# Does the lattice spacing matter for the kink energy in a chiral soliton lattice?

## Question

I have the chiral soliton lattice of Cr$_{1/3}$NbS$_2$ in mind and model it by one chain of classical spins along the chiral axis $z$:

$$
\mathcal H=-J\sum_n \mathbf S_n\cdot\mathbf S_{n+1}+D\sum_n (S_n^z)^2-g\mu_BH\sum_n S_n^x ,\qquad J,D,H>0 .
$$

For a strong easy plane and angles that vary slowly along the chain, the in-plane angle $\phi$ obeys

$$
\frac{\phi_{tt}}{c^2}-\phi_{xx}=-\frac{\sin\phi}{d^2},\qquad d=a\sqrt{\frac{JS}{g\mu_BH}},\qquad c=\frac{Sa\sqrt{2JD}}{\hbar},
$$

and the kink $\phi=4\arctan e^{x/d}$ has energy $8S\sqrt{JS\,g\mu_BH}$. A Dzyaloshinskii–Moriya (DM) term $-G\,\hat{\mathbf z}\cdot\sum_n\mathbf S_n\times\mathbf S_{n+1}$ with $G>0$ subtracts $2\pi GS^2$, so the kink energy turns negative at low field.

All of this treats the chain as a continuum. Where does that assumption enter, what is the first correction, and does it matter when two large terms nearly cancel?

## Answer

**Short version.** For a kink at rest, with $\varepsilon=a/d$ and $\gamma=G/J$, the lattice gives

$$
\boxed{\;\frac{E_k}{JS^2}=8\varepsilon-2\pi\gamma-\varepsilon^3+\frac{2\pi}{3}\gamma\varepsilon^2+\dots\;}
$$

The first two terms are yours. The other two are the first correction when $\gamma$ is of the same order as $\varepsilon$, which is the case where your two terms compete. Wherever the continuum energy is negative, the correction is positive. It lowers the field at which the kink energy vanishes by the fraction $5\pi^2\gamma^2/192$.

### Where the assumption enters

Here $H$ is in tesla, $\mathbf S_n$ points along the magnetic moment, and I write $h=g\mu_BH$, so that $\varepsilon^2=h/(JS)$.

The energy is unchanged when every $S_n^z$ is reversed. A planar configuration that is stationary against changes of the angles $\phi_n$ is therefore stationary against tilts out of the plane too. So for a static kink I can keep the spins in the plane, and $D$ drops out.

With $\delta_n=\phi_{n+1}-\phi_n$, the energy relative to the uniform state $\phi_n=0$ is

$$
\frac{E}{JS^2}=\sum_n\Big[1-\cos\delta_n-\gamma\sin\delta_n+\varepsilon^2(1-\cos\phi_n)\Big].
$$

Setting its derivative with respect to $\phi_n$ to zero gives a difference equation:

$$
\sin\delta_n-\sin\delta_{n-1}-\gamma(\cos\delta_n-\cos\delta_{n-1})=\varepsilon^2\sin\phi_n .
$$

The continuum assumption is that $\delta_n$ is small. It does two jobs at once: it replaces $\sin\delta$ by $\delta$ and $\cos\delta$ by 1 in this equation, and it replaces the remaining differences by derivatives.

To see what is lost, let $\phi_n=\phi(u)$ with $u=na/d$, and expand one order further:

$$
\phi_{uu}+\gamma\varepsilon\,\phi_u\phi_{uu}+\varepsilon^2\left(\frac{\phi_{uuuu}}{12}-\frac{\phi_u^2\phi_{uu}}{2}\right)=\sin\phi .
$$

At leading order this is the static sine-Gordon equation, and $\gamma$ is absent from it. The DM term is then a total derivative, which changes the energy but not the profile. At the next order $\gamma$ enters the equation itself.

### The first correction to the energy

**Step 1: expand each bond about its midpoint.** The Taylor series of $\phi$ at the two ends of a bond gives

$$
\delta=\varepsilon\phi_u+\frac{\varepsilon^3}{24}\phi_{uuu}+\dots
$$

**Step 2: turn sums into integrals.** The integrands below are built from $\operatorname{sech}u$ and $\tanh u$. They decay at both ends and are analytic for $|\operatorname{Im}u|<\pi/2$. By the Poisson summation formula, replacing $\sum_n$ by $\varepsilon^{-1}\int du$ then costs terms that contain $e^{-\pi^2/\varepsilon}$. These vanish faster than any power of $\varepsilon$ and do not contribute to the series. The same holds for sums over midpoints.

**Step 3: exchange.** From $1-\cos\delta=\delta^2/2-\delta^4/24+\dots$ the correction is

$$
\varepsilon^3\int\left(\frac{\phi_u\phi_{uuu}}{24}-\frac{\phi_u^4}{24}\right)du
=-\frac{\varepsilon^3}{24}\int\left(\phi_{uu}^2+\phi_u^4\right)du ,
$$

after one integration by parts. The first piece comes from replacing a difference by a derivative, the second from replacing the cosine by a parabola. Both lower the energy.

**Step 4: DM term.** Here $-\gamma\sin\delta=-\gamma\delta+\gamma\delta^3/6-\dots$. The linear part telescopes: $\sum_n\delta_n=2\pi$ for any profile that runs from 0 to $2\pi$. So the term $-2\pi\gamma$ needs no continuum assumption. The cubic part gives

$$
+\frac{\gamma\varepsilon^2}{6}\int\phi_u^3\,du .
$$

**Step 5: insert the sine-Gordon kink.** The leading profile makes the leading energy stationary. A change of profile of relative order $\varepsilon^2$ therefore changes the energy at order $\varepsilon\cdot(\varepsilon^2)^2=\varepsilon^5$. For the terms of order $\varepsilon^3$ I can use $\phi=4\arctan e^{u}$, for which

$$
\phi_u=2\operatorname{sech}u,\qquad \phi_{uu}=-2\operatorname{sech}u\tanh u .
$$

The integrals are

$$
\int\phi_{uu}^2\,du=\frac83,\qquad \int\phi_u^4\,du=\frac{64}{3},\qquad \int\phi_u^3\,du=4\pi .
$$

The first two add up to 24, so the exchange correction is $-\varepsilon^3$. The DM correction is $\tfrac{2\pi}{3}\gamma\varepsilon^2$. That is the boxed result.

In your units, the full correction is

$$
\Delta E=S\,g\mu_BH\left(\frac{2\pi}{3}\frac GJ-\frac ad\right).
$$

Without DM coupling it reduces to

$$
E_k=8S\sqrt{JSh}\left(1-\frac{h}{8JS}+\dots\right).
$$

### Why the sign flips in the chiral case

In the non-chiral chain the lattice makes the kink cheaper. With DM coupling, the correction is positive as long as $\varepsilon<2\pi\gamma/3$. The continuum kink energy is negative for

$$
\varepsilon<\varepsilon_0=\frac{\pi\gamma}{4},
$$

and $\pi/4<2\pi/3$. So in the whole field range where the continuum predicts a negative kink energy, the lattice pushes the energy up.

The reason is the sine in the DM energy. A bond with angle $\delta>0$ gains $\gamma\sin\delta$, which is less than the continuum gain $\gamma\delta$. The difference, $\gamma\delta^3/6$ to leading order, is largest in the steep core of the kink. Summed over the bonds, it outweighs in this field range what the lattice saves in exchange energy.

For a kink of the opposite sense, $\gamma$ changes sign. Its energy is $8\varepsilon+2\pi\gamma-\varepsilon^3-\tfrac{2\pi}{3}\gamma\varepsilon^2$, and both corrections lower it.

### What happens to the profile

Multiply the corrected equation by $\phi_u$ and integrate from $-\infty$, where $\phi$ and its derivatives vanish:

$$
\frac{\phi_u^2}{2}+\frac{\gamma\varepsilon}{3}\phi_u^3+\varepsilon^2\left[\frac{\phi_u\phi_{uuu}-\tfrac12\phi_{uu}^2}{12}-\frac{\phi_u^4}{8}\right]=1-\cos\phi .
$$

At the centre $\phi=\pi$, and the leading kink has $\phi_u=2$, $\phi_{uu}=0$, $\phi_{uuu}=-2$. Solving for the slope to first order in the corrections gives

$$
\phi_u\big|_{\phi=\pi}=2-\frac43\gamma\varepsilon+\frac76\varepsilon^2 .
$$

Exchange alone steepens the centre. At $\varepsilon=\varepsilon_0$, where $\gamma=4\varepsilon/\pi$, the DM part is the larger one and the centre becomes flatter than in the continuum.

### The field where the kink energy vanishes

When the kink energy is negative, the uniform state is not the state of lowest energy. Kinks of the same sense placed far apart have tails that overlap exponentially little, so each lowers the energy by nearly $|E_k|$. A state with a finite density of kinks then lies below the uniform one. This makes the zero of $E_k$ the quantity to watch.

In the continuum it lies at $\varepsilon=\varepsilon_0$, or

$$
g\mu_BH_0=JS\left(\frac{\pi G}{4J}\right)^2 .
$$

Put $\varepsilon=\varepsilon_0+\eta$ into the boxed result and use $2\pi\gamma=8\varepsilon_0$:

$$
8\eta=\varepsilon_0^3-\frac83\varepsilon_0^3=-\frac53\varepsilon_0^3
\quad\Rightarrow\quad \eta=-\frac{5}{24}\varepsilon_0^3 .
$$

Since $H\propto\varepsilon^2$,

$$
H_c=H_0\left(1-\frac{5}{12}\varepsilon_0^2+\dots\right)=H_0\left(1-\frac{5\pi^2}{192}\frac{G^2}{J^2}+\dots\right).
$$

### A check on the discrete chain

Take $a/d=$ 0.2 and choose $\gamma=4\varepsilon/\pi$. The continuum terms then cancel, and the whole kink energy should be $\tfrac53\varepsilon^3$ in units of $JS^2$.

I put the continuum kink on the discrete chain, centred on a bond, and summed the full cosines and sines. This gives 1.652 $\varepsilon^3$. Letting the angles relax, with the energy expanded to second order in their displacements, gives 1.638 $\varepsilon^3$. The predicted coefficient is 1.667.

### How large is it in the chiral setting?

I have no measured parameters for Cr$_{1/3}$NbS$_2$ here, so these are numbers for a model chain. I assume $J=$ 2 meV, $S=$ 1.5, $g=$ 2 and $G/J=$ 0.08.

At zero field each bond minimises $-\cos\delta-\gamma\sin\delta$, so the spins turn by $q=\arctan\gamma$ per site. The model helix has a period of 78.7 sites.

At the continuum threshold:

- the kink length is $d=$ 15.9 $a$;
- the field is $H_0=$ 0.102 T;
- the lattice lowers this field by 0.164 percent, or 0.168 mT.

For the energy, set $s=\sqrt{H/H_0}$, so that $\varepsilon=s\varepsilon_0$. The two parts become

$$
E_{\rm cont}=-8JS^2\varepsilon_0(1-s),\qquad
\Delta E=JS^2\varepsilon_0^3\left(\frac83s^2-s^3\right).
$$

Per chain, this gives:

| $H/H_0$ | $E_{\rm cont}$ (meV) | $\Delta E$ (µeV) | $\Delta E/E_{\rm cont}$ (percent) |
|---:|---:|---:|---:|
| 0.25 | −1.13 | 0.605 | −0.0535 |
| 0.5 | −0.663 | 1.09 | −0.165 |
| 0.9 | −0.116 | 1.73 | −1.49 |
| 0.99 | −0.0113 | 1.85 | −16.3 |

This answers your worry about cancellation. The correction itself stays below $\tfrac53JS^2\varepsilon_0^3$ for $H<H_0$. But $E_{\rm cont}$ goes to zero at $H_0$ while $\Delta E$ does not, so their ratio grows without bound. Between $H_c$ and $H_0$ the continuum even gives the wrong sign: it predicts a negative kink energy where the lattice result is positive. In the last row of the table the corrected energy is still negative, because that field lies below $H_c$.

Where does the lattice change the sign of the kink energy? The plot shows $E_{\rm cont}$ and the corrected energy $E_{\rm cont}+\Delta E$ near the threshold, for the model chain with $J=$ 2 meV, $S=$ 1.5 and $G/J=$ 0.08 held fixed. The corrected energy passes through zero at $H_c$ and the continuum energy only at $H_0$, so the two have opposite signs between these fields.

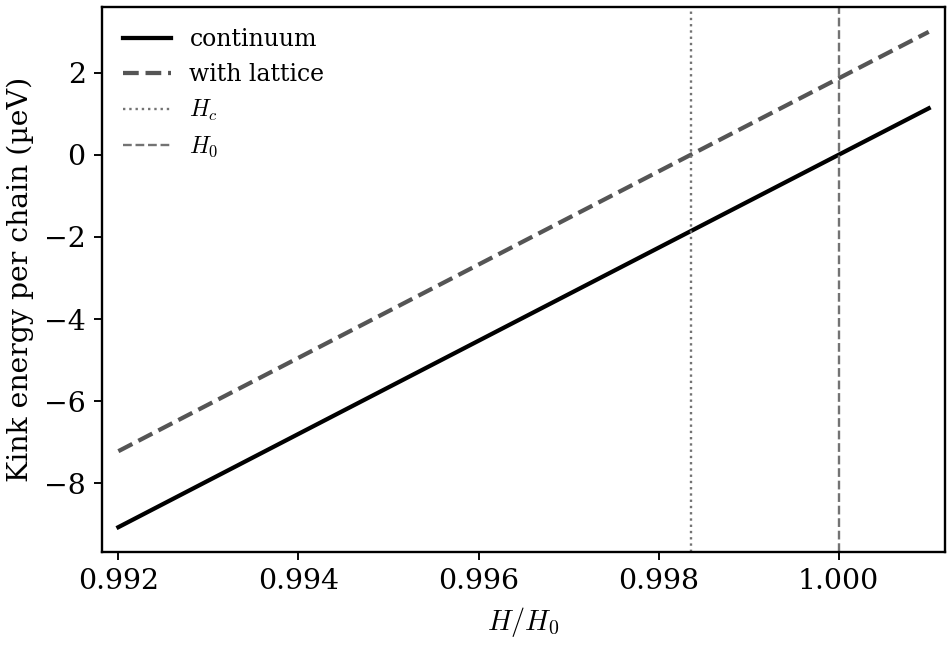

### Be careful what you hold fixed

The shift above compares lattice and continuum at the same $G/J$. Suppose you instead know $J$, $S$ and the zero-field turn angle $q$. The continuum energy per bond, $\delta^2/2-\gamma\delta$, has its minimum at $\delta=\gamma$, so a continuum fit sets $G/J=q$. The lattice requires $G/J=\tan q$. Inserting $\tan^2q=q^2(1+\tfrac23q^2+\dots)$ gives

$$
g\mu_BH_c=JS\left(\frac{\pi q}{4}\right)^2\left[1+\left(\frac23-\frac{5\pi^2}{192}\right)q^2+\dots\right].
$$

The bracketed coefficient is 0.410, which is positive. The lattice now raises the threshold relative to the continuum estimate, by 0.261 percent in the model chain. The physics is the same; part of the lattice effect has moved into the inferred value of $G$.

### Premises

The result holds for classical spins at zero temperature, a single static kink, nearest-neighbour couplings, a DM vector along the hard axis and a field in the easy plane. It is the first correction in an expansion in $a/d$ with $G/J$ taken to be of order $a/d$.